# Test the weakest direction

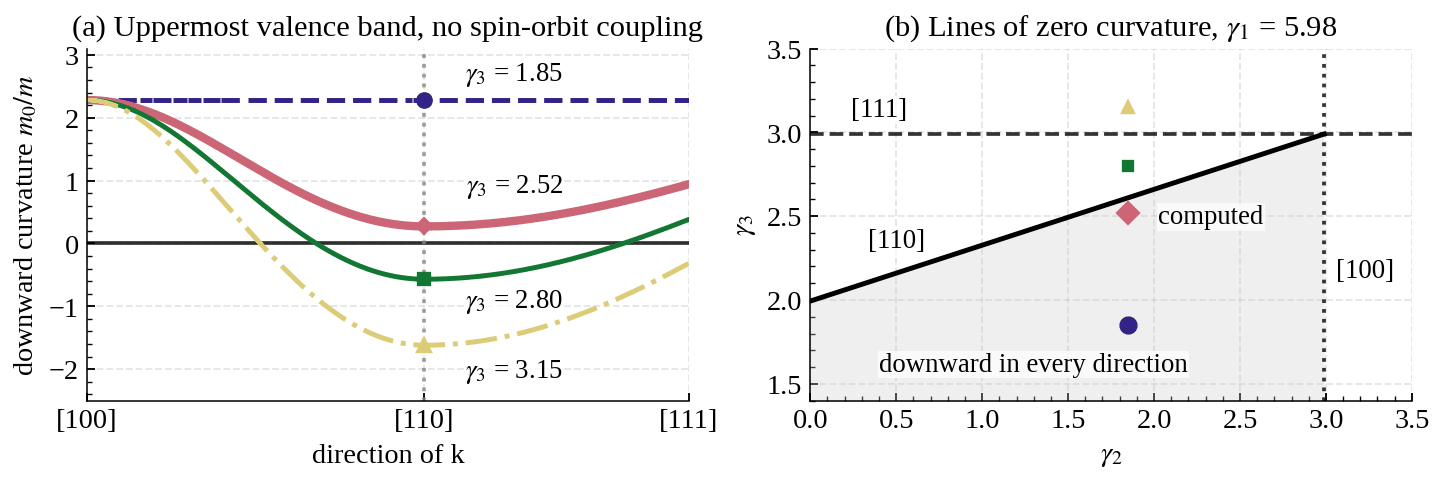

An empirical-pseudopotential calculation for a zinc-blende crystal, without spin-orbit coupling, gave the salmon diamond. The Luttinger parameters describe the valence bands near Γ: $\gamma_1$ sets the mean curvature, $\gamma_2$ and $\gamma_3$ its directional dependence.

## What to watch

In (a), equal $\gamma_2$ and $\gamma_3$ give the flat line. Raising only $\gamma_3$ bends it, most strongly at [110]. The green curve is positive at both ends yet negative between them, so checking [100] and [111] alone would miss the upward bend.

At [110] the downward curvature is

$$s=\gamma_1+\gamma_2-3\gamma_3.$$

Read the salmon diamond's height in (a) and divide by three: that is its vertical distance from the solid line in (b). A rise in $\gamma_3$ of only about 4% would use it up.

## What to calculate

1. Shift each pseudopotential form factor by ±0.01 Ry, since these inputs fix the parameters only roughly.
2. Recompute all three parameters and $s$ each time; the boundary moves with $\gamma_1$.
3. Where $s$ nears or passes zero, calculate the top band at small $k$ along [110]. Energies above Γ would show that the maximum has moved away.
4. Repeat with spin-orbit coupling, which reshapes the band top, before judging a real crystal.

Cost: a run of the calculation behind this took 38 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
